\section*{Multipole expansion of the Coulomb interaction in Dirac spinors}

\section{Premises and conventions}

The repulsion energy of the electrons in an atom is a sum of six-dimensional integrals over four-component orbitals. For orbitals of a central field each integral reduces to a finite sum of radial integrals. The reduction is derived below twice, by tensor algebra and by electrostatics in a rotated frame.

Lengths are in bohr and energies in hartree (27.2114 eV), so the speed of light $c_0$ equals 137.036. The electrons move around a fixed point nucleus of charge $Z$ and repel each other through the instantaneous Coulomb potential:
\begin{equation}\label{ham}
H=\sum_i h(i)+\sum_{i<i'}\frac1{r_{ii'}},\qquad
h=\begin{pmatrix}-Z/r&c_0\boldsymbol\sigma\cdot\mathbf p\\ c_0\boldsymbol\sigma\cdot\mathbf p&-Z/r-2c_0^2\end{pmatrix}.
\end{equation}
Here $\boldsymbol\sigma$ denotes the Pauli matrices and $\mathbf p$ the momentum, and the rest energy is subtracted. The electrons occupy orthonormal bound orbitals
\begin{equation}\label{psi}
\psi_a(\mathbf r)=\frac1r\begin{pmatrix}P_a(r)\,\Omega_{\kappa_am_a}(\hat r)\\ \mathrm i\,Q_a(r)\,\Omega_{-\kappa_am_a}(\hat r)\end{pmatrix},\qquad \int_0^\infty(P_a^2+Q_a^2)\,dr=1 .
\end{equation}
The real functions $P_a$ and $Q_a$ are the large and small radial components. They are taken to be smooth for $r>0$, to vanish at the origin as a positive power of $r$ and to decay exponentially. The dependence on the direction $\hat r$ lies in the spinor harmonics, which couple an orbital angular momentum $l$ and the spin to a total $j$ with projection $m$:
\begin{equation}\label{om}
\Omega_{\kappa m}=\sum_{\tau=\pm1/2}\langle l,m-\tau;\tfrac12,\tau|jm\rangle\,Y_{l,m-\tau}\,\chi_\tau .
\end{equation}
The $\chi_\tau$ are the spin-up and spin-down columns, and the spherical harmonics $Y_{lm}$ and Clebsch--Gordan coefficients have Condon--Shortley phases. The nonzero integer $\kappa$ fixes $j=|\kappa|-\frac12$ and $l$, with $l=\kappa$ for $\kappa>0$ and $l=-\kappa-1$ for $\kappa<0$. Reversing $\kappa$ therefore keeps $j$ and changes $l$ by one unit. A subshell $a$ consists of the $q_a=2j_a+1$ orbitals that share $\kappa_a$, $P_a$ and $Q_a$; it is closed when all of them are occupied.

We write $C^k_\mu=\sqrt{4\pi/(2k+1)}\,Y_{k\mu}$, so that $C^k_0$ is the Legendre polynomial $L_k(\cos\theta)$. The $3j$ symbol is
\begin{equation}
\begin{pmatrix}j_1&j_2&j_3\\ m_1&m_2&m_3\end{pmatrix}=\frac{(-1)^{j_1-j_2-m_3}}{\sqrt{2j_3+1}}\langle j_1,m_1;j_2,m_2|j_3,-m_3\rangle .
\end{equation}
It vanishes unless the projections sum to zero and the three angular momenta form a triangle. Exchanging two columns, or reversing all projections, multiplies it by $(-1)^{j_1+j_2+j_3}$. Both derivations use the tabulated coefficients
\begin{equation}\label{cg}
\langle l,0;\tfrac12,\tau|j\tau\rangle=\epsilon_\tau\sqrt{\frac{2j+1}{2(2l+1)}},
\end{equation}
with the signs $\epsilon_{-1/2}=1$ and $\epsilon_{1/2}=(-1)^{l+1/2-j}=-\operatorname{sgn}\kappa$.

\section{The result to be derived}

The two-electron integral is the electrostatic energy of two overlap densities:
\begin{equation}
\langle ab|cd\rangle=\iint\frac{(\psi_a^\dagger\psi_c)(\mathbf r_1)\,(\psi_b^\dagger\psi_d)(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{equation}
Its multipole expansion is
\begin{equation}\label{main}
\langle ab|cd\rangle=\delta_{m_a+m_b,\,m_c+m_d}\sum_kT^k(ac)\,T^k(db)\,R^k(abcd).
\end{equation}
With $r_<$ and $r_>$ the smaller and the larger of $r_1$ and $r_2$, the radial integral is
\begin{equation}\label{R}
R^k(abcd)=\iint\rho_{ac}(r_1)\frac{r_<^k}{r_>^{k+1}}\rho_{bd}(r_2)\,dr_1\,dr_2,\qquad
\rho_{ac}=P_aP_c+Q_aQ_c .
\end{equation}
The angular coefficient, with $\mu=m_a-m_c$, is
\begin{equation}\label{T}
T^k(ac)=(-1)^{j_a-m_a}\begin{pmatrix}j_a&k&j_c\\ -m_a&\mu&m_c\end{pmatrix}\langle\kappa_a\|C^k\|\kappa_c\rangle .
\end{equation}
Large and small components share the reduced matrix element
\begin{equation}\label{red}
\langle\kappa_a\|C^k\|\kappa_c\rangle=\langle-\kappa_a\|C^k\|{-\kappa_c}\rangle=(-1)^{j_a+1/2}\sqrt{q_aq_c}\;\Pi^k_{ac}w^k_{ac},
\end{equation}
where
\begin{equation}
w^k_{ac}=\begin{pmatrix}j_a&k&j_c\\ \frac12&0&-\frac12\end{pmatrix},\qquad \Pi^k_{ac}=\frac{1+(-1)^{l_a+k+l_c}}2 .
\end{equation}
The sum in (\ref{main}) is thus restricted to $|j_a-j_c|\le k\le j_a+j_c$ with $l_a+k+l_c$ even, and likewise for the pair $b,d$.

Now let the state be one Slater determinant of closed subshells. The Slater--Condon rules give its energy as $E=\sum_aq_aI_a+E_C$, where $I_a=\langle\psi_a|h|\psi_a\rangle$ is independent of $m_a$ because $h$ commutes with rotations. The repulsion energy is
\begin{equation}\label{JK}
E_C=\frac12\sum_{a,b}(J_{ab}-K_{ab}),\quad
J_{ab}=\sum_{m_am_b}\langle ab|ab\rangle,\quad
K_{ab}=\sum_{m_am_b}\langle ab|ba\rangle .
\end{equation}
The outer sum runs over ordered pairs of subshells, $a=b$ included; the interaction of an orbital with itself cancels between the direct term $J$ and the exchange term $K$. With $F^k(ab)=R^k(abab)$ and $G^k(ab)=R^k(abba)$, the second result is
\begin{equation}\label{E}
E_C=\frac12\sum_{a,b}q_aq_b\Big[F^0(ab)-\sum_k\Lambda^k_{ab}G^k(ab)\Big],\qquad
\Lambda^k_{ab}=\Pi^k_{ab}\,(w^k_{ab})^2 .
\end{equation}

\section{First derivation: tensor algebra}

\subsection*{Separating the two electrons}

For $r_1\ne r_2$, the Laplace expansion and the addition theorem of spherical harmonics give
\begin{equation}
\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\sum_{\mu=-k}^kC^k_\mu(\hat r_1)\,C^k_\mu(\hat r_2)^* .
\end{equation}
At fixed unequal radii the series converges uniformly in the angles and may be integrated term by term; the set $r_1=r_2$ has zero volume. Each term has one angular factor per electron. The interaction is a multiple of the unit matrix in spinor space, so it connects upper components with upper ones and lower with lower. The integral over the directions of one electron is therefore
\begin{equation}\label{one}
\begin{split}
r^2\!\int\psi_a^\dagger C^k_\mu\psi_c\,d\hat r={}&P_aP_c\langle\kappa_am_a|C^k_\mu|\kappa_cm_c\rangle\\
&+Q_aQ_c\langle-\kappa_am_a|C^k_\mu|{-\kappa_c}m_c\rangle ,
\end{split}
\end{equation}
where the brackets are integrals between spinor harmonics. The functions $C^k_\mu$ form a tensor of rank $k$. By the Wigner--Eckart theorem the first bracket has the form (\ref{T}), which defines the reduced element, and the second has the same form with both $\kappa$ reversed. The $3j$ symbol in (\ref{T}) is the same for both, because it contains $j$ and $m$ but not $l$.

\subsection*{Eliminating the orbital angular momenta}

The operator $C^k$ acts on the orbital part and not on the spin. Gaunt's integral over three spherical harmonics gives the orbital element,
\begin{equation}
\langle l_a\|C^k\|l_c\rangle=(-1)^{l_a}\sqrt{(2l_a+1)(2l_c+1)}\begin{pmatrix}l_a&k&l_c\\ 0&0&0\end{pmatrix},
\end{equation}
and the rule for an operator acting on one part of a coupled system gives
\begin{equation}\label{six}
\langle\kappa_a\|C^k\|\kappa_c\rangle=(-1)^{l_a+1/2+j_c+k}\sqrt{q_aq_c}\begin{Bmatrix}l_a&j_a&\frac12\\ j_c&l_c&k\end{Bmatrix}\langle l_a\|C^k\|l_c\rangle .
\end{equation}
The braces denote a $6j$ symbol. Call $W$ the product of this symbol and the $3j$ symbol with zero projections. Racah's recoupling rule writes such a product as a sum over three $3j$ symbols. With three projections equal to zero, one summation index $\tau=\pm\frac12$ is left:
\begin{equation}
\begin{split}
W=\sum_\tau(-1)^{j_a+j_c+1/2+3\tau}&\begin{pmatrix}l_a&\frac12&j_a\\ 0&\tau&-\tau\end{pmatrix}\begin{pmatrix}j_c&k&j_a\\ -\tau&0&\tau\end{pmatrix}\\
\times&\begin{pmatrix}j_c&\frac12&l_c\\ \tau&-\tau&0\end{pmatrix}.
\end{split}
\end{equation}
Take $\tau=\frac12$. By (\ref{cg}), the first and third symbols equal $(-1)^{j-1/2}/\sqrt{2(2l+1)}$, with the $j$ and $l$ of orbitals $a$ and $c$ respectively. By the column symmetries, the middle one equals $(-1)^{j_a+k+j_c}w^k_{ac}$. Reversing $\tau$ multiplies the product of the three symbols by $(-1)^{l_a+k+l_c+1}$ and the phase in front by $-1$. The two terms thus add when $l_a+k+l_c$ is even and cancel when it is odd:
\begin{equation}
W=\frac{(-1)^{j_a+j_c+k+1}\,\Pi^k_{ac}w^k_{ac}}{\sqrt{(2l_a+1)(2l_c+1)}} .
\end{equation}
On insertion into (\ref{six}) the square roots containing $l_a$ and $l_c$ cancel. Because $2j_c$ is odd, the phases combine to $(-1)^{j_a+1/2}$, which gives the value in (\ref{red}).

The remaining dependence on $l_a$ and $l_c$ lies in $\Pi^k_{ac}$. Reversing both $\kappa$ changes $l_a+l_c$ by $0$ or $\pm2$ and so leaves $\Pi^k_{ac}$ unchanged. The two reduced elements are therefore equal, and (\ref{one}) becomes $\rho_{ac}T^k(ac)$ with $\mu=m_a-m_c$. The factor of the second electron is the complex conjugate of the same expression for the pair $d,b$, namely $\rho_{bd}T^k(db)$ with $\mu=m_d-m_b$. Equating the two values of $\mu$ gives the Kronecker delta, and integration over the radii gives (\ref{main}).

\subsection*{Summing over closed subshells}

The orthogonality relations of the $3j$ symbols give, for momenta that form a triangle,
\begin{equation}\label{orth}
\sum_m(-1)^{j-m}\begin{pmatrix}j&k&j\\ -m&0&m\end{pmatrix}=\sqrt{2j+1}\,\delta_{k0},\quad
\sum_{m_am_b\mu}\begin{pmatrix}j_a&k&j_b\\ -m_a&\mu&m_b\end{pmatrix}^2=1 .
\end{equation}
The direct integral contains $T^k(aa)T^k(bb)$. By the first relation and $T^0(aa)=1$, the sum of $T^k(aa)$ over $m_a$ is $q_a\delta_{k0}$, so $J_{ab}=q_aq_bF^0(ab)$. The exchange integral contains $T^k(ab)^2$, and its Kronecker delta is satisfied for every $m_a$ and $m_b$. The second relation gives
\begin{equation}
K_{ab}=\sum_k\langle\kappa_a\|C^k\|\kappa_b\rangle^2G^k(ab)=q_aq_b\sum_k\Lambda^k_{ab}G^k(ab).
\end{equation}
Inserting $J_{ab}$ and $K_{ab}$ into (\ref{JK}) proves (\ref{E}).

\section{Second derivation: rotated frame and Poisson's equation}

\subsection*{The spinor seen along its own direction}

This route finds the overlap density at every point and then solves for its potential. Let $\mathcal R$ be a rotation that carries $\hat z$ into $\hat r$, and let $D^j_{m\lambda}(\mathcal R)=\langle jm|U|j\lambda\rangle$ be the matrix of its active rotation operator $U$, so that $D^k_{\mu0}=C^k_\mu(\hat r)^*$. The rotated spin states $\xi_\lambda=U\chi_\lambda$, $\lambda=\pm\frac12$, are orthonormal and have spin projection $\lambda$ along $\hat r$.

On the positive $z$ axis, $Y_{lm}=\delta_{m0}\sqrt{(2l+1)/(4\pi)}$. Equations (\ref{om}) and (\ref{cg}) then give $\Omega_{\kappa\lambda}(\hat z)=\sqrt{(2j+1)/(8\pi)}\,\epsilon_\lambda\chi_\lambda$, and zero for $|m|>\frac12$. The spinors of one $\kappa$ transform among themselves with $D^j$, so their values on the axis fix them everywhere:
\begin{equation}
\Omega_{\kappa m}(\hat r)=\sqrt{\frac{2j+1}{8\pi}}\sum_\lambda\epsilon_\lambda D^j_{m\lambda}(\mathcal R)^*\,\xi_\lambda .
\end{equation}
Abbreviate $\Omega_{\kappa_am_a}$ to $\Omega_a$, with signs $\epsilon^a_\lambda$. Orthonormality of the $\xi_\lambda$ gives
\begin{equation}\label{ov}
\Omega_a^\dagger\Omega_c=\frac{\sqrt{q_aq_c}}{8\pi}\sum_\lambda\epsilon^a_\lambda\epsilon^c_\lambda D^{j_a}_{m_a\lambda}D^{j_c*}_{m_c\lambda}.
\end{equation}
Reversing both $\kappa$ reverses $\epsilon^a_{1/2}$ and $\epsilon^c_{1/2}$ and leaves their product unchanged. The lower components therefore have the same angular overlap as the upper ones at every point:
\begin{equation}\label{point}
\psi_a^\dagger\psi_c=\frac{\rho_{ac}(r)}{r^2}\,\Omega_a^\dagger\Omega_c .
\end{equation}

\subsection*{Multipoles of the density and their potential}

The Clebsch--Gordan series for a product of rotation matrices reads, with $\mu=m_a-m_c$,
\begin{equation}\label{ser}
\begin{split}
D^{j_a}_{m_a\lambda}D^{j_c*}_{m_c\lambda}=(-1)^{m_a-\lambda}\sum_k(2k+1)&\begin{pmatrix}j_a&k&j_c\\ -m_a&\mu&m_c\end{pmatrix}\\
\times&\begin{pmatrix}j_a&k&j_c\\ -\lambda&0&\lambda\end{pmatrix}C^{k*}_\mu .
\end{split}
\end{equation}
In (\ref{ov}) the sum over $\lambda$ can now be done. Since $\epsilon^a_{1/2}\epsilon^c_{1/2}=(-1)^{l_a+l_c+1-j_a-j_c}$, the term $\lambda=\frac12$ is $(-1)^{l_a+k+l_c}$ times the term $\lambda=-\frac12$, and
\begin{equation}\label{S}
\sum_\lambda(-1)^{\lambda+1/2}\epsilon^a_\lambda\epsilon^c_\lambda\begin{pmatrix}j_a&k&j_c\\ -\lambda&0&\lambda\end{pmatrix}=2\,\Pi^k_{ac}w^k_{ac}.
\end{equation}
The remaining phase $(-1)^{m_a+1/2}$ equals $(-1)^{j_a-m_a}(-1)^{j_a+1/2}$. Hence
\begin{equation}\label{mult}
\psi_a^\dagger\psi_c=\frac{\rho_{ac}}{r^2}\sum_k\frac{2k+1}{4\pi}\,T^k(ac)\,C^{k*}_\mu ,
\end{equation}
with the coefficient given by (\ref{T}) and (\ref{red}) for both components.

A single multipole density $n=(2k+1)\rho(r)C^k_\mu/(4\pi r^2)$ produces a potential $V=v_k(r)C^k_\mu$. Poisson's equation $\nabla^2V=-4\pi n$ becomes
\begin{equation}
\frac1r(rv_k)''-\frac{k(k+1)}{r^2}v_k=-(2k+1)\frac{\rho}{r^2}.
\end{equation}
Its homogeneous solutions are $r^k$ and $r^{-k-1}$. Variation of constants, with $v_k$ bounded at the origin and vanishing at infinity, gives
\begin{equation}\label{v}
v_k(r)=\frac1{r^{k+1}}\int_0^rt^k\rho(t)\,dt+r^k\int_r^\infty\frac{\rho(t)}{t^{k+1}}\,dt .
\end{equation}
The density $\psi_b^\dagger\psi_d$ is the complex conjugate of (\ref{mult}) for the pair $d,b$. Its potential is thus $\sum_kT^k(db)v_kC^k_{\mu'}$, with $\rho=\rho_{bd}$ and $\mu'=m_d-m_b$. Multiply this by (\ref{mult}) and integrate. The angular integral of $C^{k*}_\mu C^{k'}_{\mu'}$ is $4\pi\delta_{kk'}\delta_{\mu\mu'}/(2k+1)$, and $\int\rho_{ac}v_k\,dr=R^k(abcd)$. The outcome is (\ref{main}).

\subsection*{Closed subshells from the group property}

For two directions with rotations $\mathcal R_1$ and $\mathcal R_2$, unitarity and the group property give
\begin{equation}\label{grp}
\sum_mD^j_{m\lambda'}(\mathcal R_2)^*D^j_{m\lambda}(\mathcal R_1)=D^j_{\lambda'\lambda}(\mathcal R_2^{-1}\mathcal R_1).
\end{equation}
For equal rotations the right side is $\delta_{\lambda'\lambda}$. By (\ref{ov}) the density of a closed subshell is then $q_a\rho_{aa}/(4\pi r^2)$. This is a pure monopole, and (\ref{v}) gives $J_{ab}=q_aq_bF^0(ab)$.

The exchange term has the angular kernel $X_{ab}=\sum_{m_am_b}(\Omega_a^\dagger\Omega_b)(\hat r_1)\,(\Omega_b^\dagger\Omega_a)(\hat r_2)$. Equations (\ref{ov}) and (\ref{grp}) turn it into
\begin{equation}\label{X}
X_{ab}=\frac{q_aq_b}{(8\pi)^2}\sum_{\lambda\lambda'}\epsilon^a_\lambda\epsilon^b_\lambda\epsilon^a_{\lambda'}\epsilon^b_{\lambda'}D^{j_a}_{\lambda'\lambda}D^{j_b*}_{\lambda'\lambda},
\end{equation}
evaluated at $\mathcal R_2^{-1}\mathcal R_1$. This rotation tilts $\hat z$ by the angle $\omega$ between $\hat r_1$ and $\hat r_2$. In (\ref{ser}) we now have $\mu=0$, and the double sum factorises into the square of (\ref{S}):
\begin{equation}\label{XL}
X_{ab}=\frac{q_aq_b}{(4\pi)^2}\sum_k(2k+1)\Lambda^k_{ab}L_k(\cos\omega).
\end{equation}
Choose the polar axis along $\hat r_1$. As a function of $\mathbf r_2$, $\rho_{ab}X_{ab}/r_2^2$ is a sum of multipole densities, and its potential on the axis, where $L_k=1$, is $q_aq_b\sum_k\Lambda^k_{ab}v_k(r_1)/(4\pi)$. Multiplying by $\rho_{ab}/r_1^2$ and integrating over $\mathbf r_1$ gives $K_{ab}=q_aq_b\sum_k\Lambda^k_{ab}G^k(ab)$, which proves (\ref{E}) again.

At equal rotations (\ref{X}) equals $2q_aq_b/(8\pi)^2$. Comparison with (\ref{XL}) yields the sum rule
\begin{equation}\label{rule}
\sum_k(2k+1)\Lambda^k_{ab}=\frac12 .
\end{equation}

\section{What each route assumes}

Both routes rest on three premises. First, the interaction is that of (\ref{ham}): the scalar $1/r_{12}$, with no magnetic or retarded part. Second, the orbitals have the form (\ref{psi}), with radial functions independent of $m$. Third, for the energy (\ref{E}) but not for the integral (\ref{main}), the state is one determinant of closed subshells. Neither route uses a radial Dirac equation, a relation between $P$ and $Q$ or an expansion in $1/c_0$. The results therefore hold for any radial functions with the stated properties.

The first route assumes the Laplace expansion, the Wigner--Eckart theorem and the recoupling rules, and needs the spinors as coupled products of orbital and spin states. It finds the common angular factor by computing both reduced elements. Closure of a subshell enters through the orthogonality relations (\ref{orth}).

The second route assumes the rotation law of the spinors, their values on one axis and the Clebsch--Gordan series. It takes the interaction from Poisson's equation in free space, with the potential vanishing at infinity, and uses no $6j$ symbol and no expansion of $1/r_{12}$. Closure enters through (\ref{grp}). Equations (\ref{point}) and (\ref{XL}) are obtained without reference to the interaction, so they also serve when $1/r_{12}$ is replaced by another scalar function of the distance.

\section{Magnesium and the ion Si$^{2+}$}

Take the ground state of magnesium as the determinant $1s^2\,2s^2\,2p_{1/2}^2\,2p_{3/2}^4\,3s^2$. The same twelve-electron state is taken for Si$^{2+}$, treated as a free ion of a process plasma. Write $s$ or $s'$ for any of the three subshells with $\kappa=-1$, $\bar p$ for $2p_{1/2}$ ($\kappa=1$) and $p$ for $2p_{3/2}$ ($\kappa=-2$). The nonzero weights are
\begin{equation}
\Lambda^0_{ss'}=\Lambda^0_{\bar p\bar p}=\tfrac12,\quad
\Lambda^1_{s\bar p}=\Lambda^1_{sp}=\tfrac16,\quad
\Lambda^2_{\bar pp}=\tfrac1{10},\quad
\Lambda^0_{pp}=\tfrac14,\quad\Lambda^2_{pp}=\tfrac1{20}.
\end{equation}
Each pair satisfies (\ref{rule}). Since $G^k(aa)=F^k(aa)$, (\ref{E}) becomes
\begin{equation}
\begin{split}
E_C={}&\sum_sF^0(ss)+\sum_{s<s'}\big[4F^0(ss')-2G^0(ss')\big]\\
&+F^0(\bar p\bar p)+6F^0(pp)-\tfrac25F^2(pp)+8F^0(\bar pp)-\tfrac45G^2(\bar pp)\\
&+\sum_s\big[4F^0(s\bar p)-\tfrac23G^1(s\bar p)+8F^0(sp)-\tfrac43G^1(sp)\big].
\end{split}
\end{equation}
The coefficients of $F^0$ add up to 66, the number of pairs among twelve electrons.

To evaluate the terms within and between $1s$ and $2p_{3/2}$, model each subshell as the nodeless Dirac state in a potential $-(Z-S_a)/r$. Here $Z$ is 12 for Mg and 14 for Si, and the assumed screening constants $S_a$ are 0.3 for $1s$ and 4 for $2p_{3/2}$. The Dirac--Coulomb solutions are
\begin{equation}
P_a=N_ar^{\gamma_a}e^{-\zeta_ar}\cos\eta_a,\qquad Q_a=-P_a\tan\eta_a,
\end{equation}
with $\zeta_a=(Z-S_a)/|\kappa_a|$, $\eta_a=\frac12\arcsin(\zeta_a/c_0)$, $\gamma_a=|\kappa_a|\cos2\eta_a$ and $N_a^2=(2\zeta_a)^{2\gamma_a+1}/\Gamma(2\gamma_a+1)$. Each overlap is then a single term $\rho_{ab}=Br^\nu e^{-\beta r}$, with $B=N_aN_b\cos(\eta_a-\eta_b)$, $\nu=\gamma_a+\gamma_b$ and $\beta=\zeta_a+\zeta_b$. For two such overlaps, the second marked by primes, put $u=r_</r_>$ in (\ref{R}) and integrate over $r_>$. With $M=\nu+\nu'+1$,
\begin{equation}
R^k=BB'\,\Gamma(M)\int_0^1\left[\frac{u^{\nu'+k}}{(\beta+\beta'u)^M}+\frac{u^{\nu+k}}{(\beta'+\beta u)^M}\right]du .
\end{equation}
The table gives the model's values, with $s=1s$. The shift is the value minus its limit for $c_0\to\infty$, where $\eta_a=0$.

\begin{center}
\begin{tabular}{lrrrr}
Term & Mg (eV) & shift (meV) & Si$^{2+}$ (eV) & shift (meV)\\ \hline
$F^0(ss)$ & 199.52 & 537 & 233.86 & 863\\
$6F^0(pp)-\frac25F^2(pp)$ & 229.68 & 81.3 & 287.15 & 159\\
$8F^0(sp)-\frac43G^1(sp)$ & 423.95 & 225 & 527.60 & 434
\end{tabular}
\end{center}

In this model all three terms exceed their nonrelativistic limits, and the $1s^2$ term shifts most. The small component carries the fraction $\sin^2\eta_{1s}$ of the $1s$ density, which is 0.18\% for Mg. Omitting $Q^2$ from $\rho$ without renormalising would multiply $F^0(ss)$ by $\cos^4\eta_{1s}$ and lower it by 728 meV. That is more than its shift of 537 meV, so the omission would reverse the sign of the relativistic correction to this term.

The shift of $F^0(ss)$ with the full density $P^2+Q^2$ is compared in the figure with the shift obtained when $Q^2$ is omitted without renormalising, as a function of $Z$ at the fixed $1s$ screening constant 0.3. The first is positive and the second negative over the whole range, and both grow in magnitude with $Z$. The omission thus gives the wrong sign for Si$^{2+}$ as well as for Mg, with an error that increases with the nuclear charge.

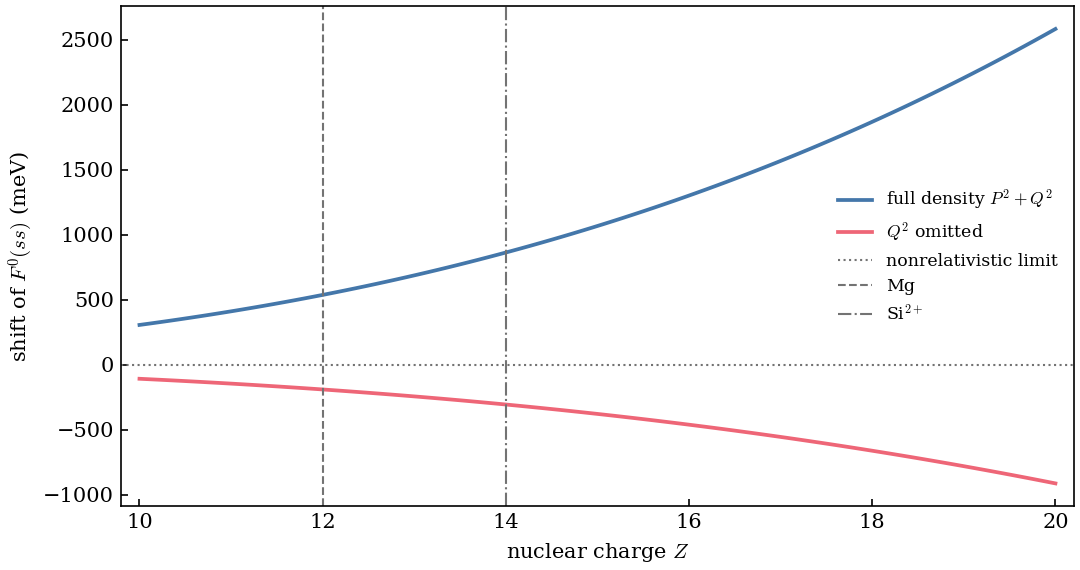

